# Molecular Berry curvature: limits and scaling for H and H₂

## Premises and signs

- $e>0$, electron charge $-e$, proton mass $M$, electron mass $m$. Field $\mathbf B=B\hat z$, $B>0$, gauge $\mathbf A_{\rm ext}(\mathbf r)=\tfrac12\mathbf B\times\mathbf r$.
- Nuclei are classical and move in the plane normal to $\mathbf B$. The electrons follow one nondegenerate, normalized state $\psi(\mathbf u)$.

Inserting $\psi$ into $\langle\psi|i\hbar\,d/dt-H_{\rm el}|\psi\rangle$ gives the Lagrangian term $\hbar\boldsymbol{\mathcal A}\cdot\dot{\mathbf u}$, with $\boldsymbol{\mathcal A}=i\langle\psi|\nabla_{\mathbf u}\psi\rangle$. The Euler–Lagrange equation, before the bare Lorentz force on the nuclei is added, is

$$M\ddot u_i=-\partial_iV+\sum_jG_{ij}\dot u_j,\qquad G_{ij}=\hbar(\partial_i\mathcal A_j-\partial_j\mathcal A_i).$$

$G$ is antisymmetric, so its force does no work. Normalization makes $\langle\psi|\nabla\psi\rangle$ imaginary. Time reversal replaces $\psi$ by $\psi^*$ in the orbital part and hence $\boldsymbol{\mathcal A}$ by $-\boldsymbol{\mathcal A}$: $G$ is odd in $B$. At $B=0$ a smooth real $\psi$ gives $G=0$.

## Dimensional analysis

$\hbar\mathcal A$ is a momentum, so $G$ has dimension mass/time, the same as $eB$. Let $\sigma_0$ be the electronic width, $\rho$ the H–H distance, $K$ a spring constant and $G_t$ the total velocity coupling (Berry plus Lorentz). The dimensionless groups are

$$b=\frac{eB\sigma_0^2}{\hbar},\qquad d=\frac{\rho}{\sigma_0},\qquad \gamma=\frac{G_t}{2\sqrt{MK}}.$$

Thus $G=eB\times$ (function of $b,d$). $M$ enters through the response to $G$.

## H atom: cancellation at every $b$

Let $\phi(\mathbf s)$ be the axially symmetric ground state for a proton at the origin. For a proton at $\mathbf R$,

$$\psi_{\mathbf R}(\mathbf r)=e^{-ie(\mathbf B\times\mathbf R)\cdot\mathbf r/2\hbar}\,\phi(\mathbf r-\mathbf R).$$

Axial symmetry gives $\langle\mathbf r\rangle=\mathbf R$ in the plane and zero in-plane $\langle\mathbf p\rangle$ in $\phi$. Hence

$$\hbar\boldsymbol{\mathcal A}=-\tfrac e2\,\mathbf B\times\mathbf R=-e\mathbf A_{\rm ext}(\mathbf R),\qquad G_{xy}=-eB.$$

The bare Lorentz force has $G^{L}_{xy}=+eB$. The sum is $G_t=0$, independent of $b$ and of the shape of $\phi$.

## Doublet: small and large $\gamma$

Put the nucleus in an isotropic in-plane trap, $\omega_0=\sqrt{K/M}$, with constant $G_t\ge0$. For $x+iy\propto e^{-i\omega t}$,

$$\omega^2-\frac{G_t}{M}\omega-\omega_0^2=0,\qquad \omega_\pm=\omega_0\left(\sqrt{1+\gamma^2}\pm\gamma\right),$$

where $\omega_\pm$ are the magnitudes of the two roots, one for each sense of rotation. Therefore $\omega_+-\omega_-=G_t/M$ at any $\gamma$.

- Small $\gamma$ (large $K$ or $M$): $\omega_\pm\simeq\omega_0(1\pm\gamma+\gamma^2/2)$.
- Large $\gamma$: $\omega_+\simeq(G_t/M)(1+1/4\gamma^2)$ and $\omega_-\simeq(K/G_t)(1-1/4\gamma^2)$.
- Crossover: the leading laws of each branch meet at $\gamma=1/2$.

## H₂: a model for finite distance

Let the protons sit at $\mathbf C\pm\boldsymbol\rho/2$, with $\boldsymbol\rho\perp\mathbf B$. The bare Lorentz terms are

$$eB\,(\mathbf C\times\dot{\mathbf C})_z+\tfrac{eB}{4}(\boldsymbol\rho\times\dot{\boldsymbol\rho})_z.$$

The translation argument with two electrons cancels the first term. The second needs the internal state.

**Model.** Each atomic orbital is the ground state of an electron bound harmonically to its proton. At $B=0$ its density has variance $\sigma_0^2$ along each in-plane axis. We set $\sigma_0=a_0$, the value for the hydrogen 1s density. In the field, $\phi\propto e^{-s^2/4\sigma^2}$ in the plane, with

$$\frac1{\sigma^4}=\frac1{\sigma_0^4}+\frac1{l^4},\qquad l^2=\frac{\hbar}{eB}.$$

The molecular state is the spin singlet $\chi_a\chi_b+\chi_b\chi_a$. For $\mathbf C=0$ and $\boldsymbol\rho\parallel\hat x$, $\chi_{a,b}=e^{\mp i\kappa y}\phi_{a,b}$ with $\kappa=\rho/4l^2$.

**Matrix elements.** Gaussian integration gives

$$S=\langle\chi_a|\chi_b\rangle=e^{-X},\qquad X=\frac{\rho^2}{8}\left(\frac1{\sigma^2}+\frac{\sigma^2}{l^4}\right),$$

$$\langle\chi_a|L_z|\chi_a\rangle=\langle\chi_b|L_z|\chi_b\rangle=-\tfrac12\hbar\kappa\rho,\qquad \langle\chi_a|L_z|\chi_b\rangle=\tfrac12\hbar\kappa\rho S.$$

Rotating the molecule by $\varphi$ applies $e^{-iL_z\varphi/\hbar}$, so $\hbar\mathcal A_\varphi=\langle L_z\rangle$. For two electrons,

$$\hbar\mathcal A_\varphi=-\hbar\kappa\rho\,\frac{1-S^2}{1+S^2}=-\frac{eB\rho^2}{4}\,q,\qquad q=\tanh X.$$

The radial component vanishes, because the state is unchanged by complex conjugation combined with $y\to-y$. Since $X\propto\rho^2$ at fixed $B$, the relative-motion curvature is

$$G^{\rm rel}_{xy}=\frac1\rho\frac{d(\hbar\mathcal A_\varphi)}{d\rho}=-\frac{eB}{2}Q,\qquad Q=\tanh X+X\,\mathrm{sech}^2X.$$

The bare value is $+eB/2$, which leaves $\tfrac{eB}{2}(1-Q)$.

**Two measures of screening.** $Q$ governs the local force, $q$ the rigid rotor. At fixed $\rho$, with reduced mass $M/2$, the conserved angular momentum is

$$J=\tfrac12M\rho^2\dot\varphi+\tfrac14eB\rho^2(1-q).$$

For $\pm J$, with $|J|$ above the second term, the rotation rates differ in magnitude by

$$\Delta\Omega=\frac{eB}{M}(1-q).$$

## Regimes of $b$ and $d$

In dimensionless form,

$$X=\frac{d^2}{8}f(b),\qquad f(b)=\frac{1+2b^2}{\sqrt{1+b^2}}.$$

| Regime | Leading law and correction |
|---|---|
| $b\to0$ | $f\simeq1+\tfrac32b^2$ |
| $b\to\infty$ | $f\simeq2b+1/(4b^3)$ |
| $X\to0$ (short distance) | $q\simeq X-\tfrac13X^3$, $\;Q\simeq2X-\tfrac43X^3$ |
| $X\to\infty$ (separated atoms) | $1-q\simeq2e^{-2X}(1-e^{-2X})$, $\;Q-1\simeq(4X-2)e^{-2X}$ |

At short distance the relative motion keeps its bare Lorentz force. At large distance each proton is screened by its own electron.

**Crossovers.**

- In $b$: the leading laws $f=1$ and $f=2b$ meet at $b=1/2$, that is $B=$ 1.18 × 10⁵ T.
- In $X$: the laws $q=X$ and $q=1$ meet at $X=1$.
- Sign change of the net local force: $Q=1$ requires $2X_0=1+e^{-2X_0}$. The left side rises and the right side falls, so there is one root, $X_0=$ 0.639. As $B\to0$ it lies at $\rho=\sigma_0\sqrt{8X_0}=$ 0.120 nm.
- At fixed $\rho$, put $F=8X_0/d^2$. For $F>1$, solving $f(b)=F$ gives

$$b_0^2=\frac{F^2-4+F\sqrt{F^2+8}}{8}.$$

**Strong-field maximum.** For $b\to\infty$, $X\simeq\rho^2/4l^2\propto B$, so $\Delta\Omega\propto X(1-\tanh X)$. Its derivative is $1-Q$: within this law the rotor splitting peaks at $X_0$ and then falls.

## Numbers

**Trapped nucleus.** Take an assumed $K=$ 1 N/m and $B=$ 10⁵ T.

- Bare proton, $G_t=eB$: $\gamma=$ 0.196, $\omega_+=$ 2.97 × 10¹³ s$^{-1}$, $\omega_-=$ 2.01 × 10¹³ s$^{-1}$, splitting 9.58 × 10¹² s$^{-1}$. The crossover $\gamma=1/2$ lies at 2.55 × 10⁵ T.
- H atom, $G_t=0$: both frequencies equal 2.45 × 10¹³ s$^{-1}$.

**H₂ model.** The distance is held at an assumed $\rho=$ 0.075 nm.

| $B$ (T) | $b$ | $X$ | $q$ | $Q$ | $\Delta\Omega$ (s$^{-1}$) |
|---|---|---|---|---|---|
| 10⁴ | 0.0425 | 0.252 | 0.247 | 0.483 | 7.22 × 10¹¹ |
| 10⁵ | 0.425 | 0.315 | 0.305 | 0.590 | 6.66 × 10¹² |
| 10⁶ | 4.25 | 2.14 | 0.973 | 1.09 | 2.63 × 10¹² |

The net local force reverses at $B=$ 2.90 × 10⁵ T, between the last two rows. $\Delta\Omega$ is largest in the middle row: from there to the last row, the fall of $1-q$ outweighs the growth of $eB/M$.

At what field does screening stop the growth of the rotor splitting? The plot shows $\Delta\Omega$ against $B$ for the H₂ model at fixed $\rho=$ 0.075 nm, together with the unscreened value $eB/M$. The splitting falls ever further below the unscreened line and peaks close to the field 2.90 × 10⁵ T at which the net local force reverses.

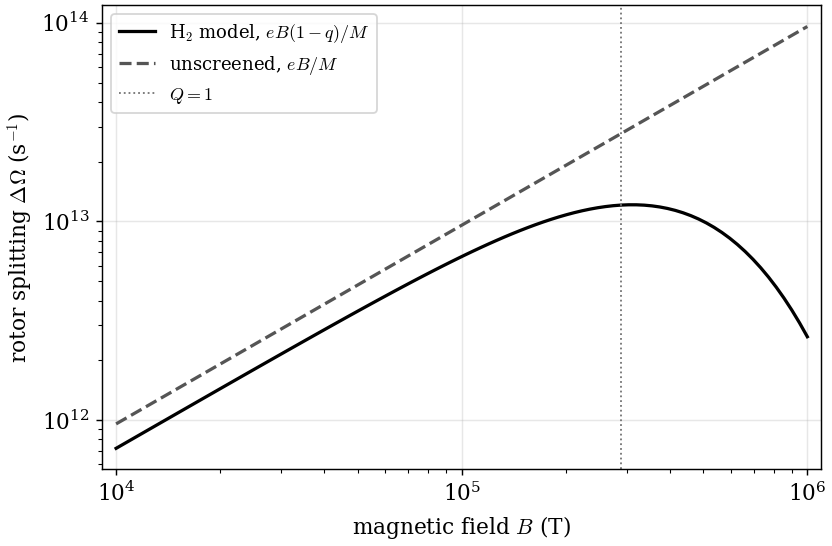

